# Choosing a composition and an anneal for an ordered alloy

**Problem.** An alloy of A and B atoms orders on two equal sets of sites, A sites and B sites. A component needs at most 1 % of its A sites held by B atoms, and at least 95 % of its B sites held by B atoms. The anneal should be as hot as these limits allow, because atoms then move faster and equilibrium comes sooner. Choose the fraction $x$ of B and the annealing temperature $T$.

The data sheet is for a model alloy on a square lattice, in a mean-field calculation that ignores correlations between neighbouring atoms. Its temperatures serve this exercise, not a real furnace.

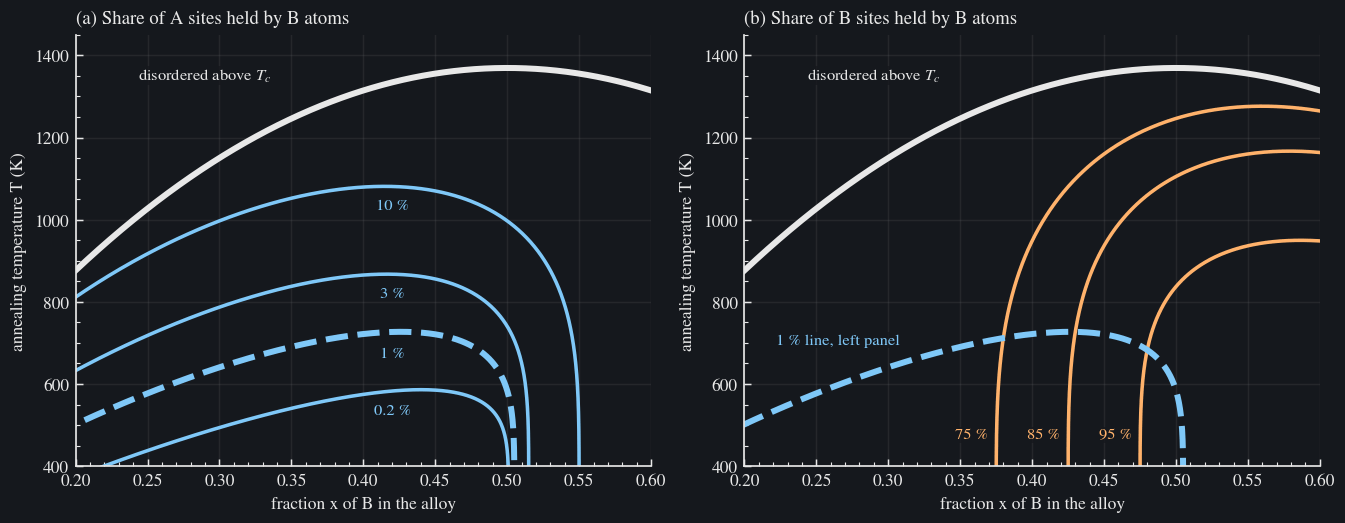

## Finding the corner

Work in panel (b), which carries both limits. The first demand keeps us on or below the dashed blue line, the second on or below and to the right of the 95 % orange line. The hottest point that meets both is where the two lines cross, near 680 K.

Counting atoms fixes the composition there. Each set holds half of all sites, so

$$x=\frac{0.95+0.01}{2}=0.48.$$

## Leaving a margin

At the corner, a slightly hot furnace breaks both limits. Come down to 650 K and move sideways: the allowed strip runs from the orange line at about $x=0.478$ to the dashed line at about $x=0.490$. Its middle gives the setting:

**$x\approx0.485$, $T\approx650$ K.**

## Why not equal parts of A and B?

Follow the dashed line from the corner to $x=0.50$ and read its new height. The permitted temperature has dropped steeply, while the white line, the ordering temperature $T_c$, has hardly moved. A high $T_c$ is therefore a poor guide to this choice.

The site count shows what changed. With 1 % of A sites held by B atoms, the share of B sites held by A atoms is

- at $x=0.48$: 5 %
- at $x=0.50$: 1 %

A misplaced B atom goes home by trading places with an A atom on a B site. The B-poor alloy offers five times as many such partners, so it can be annealed hotter before 1 % of the A sites are wrongly filled. The price is paid on the B sites, which hold more A atoms.

**If the specification is relaxed.** Suppose 85 % on the B sites is enough. The corner moves to $x=0.43$ and gains about 45 K. Look at where this new crossing sits on the dashed line: relaxing further, to 75 %, would buy practically no extra temperature.

Run time: the run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
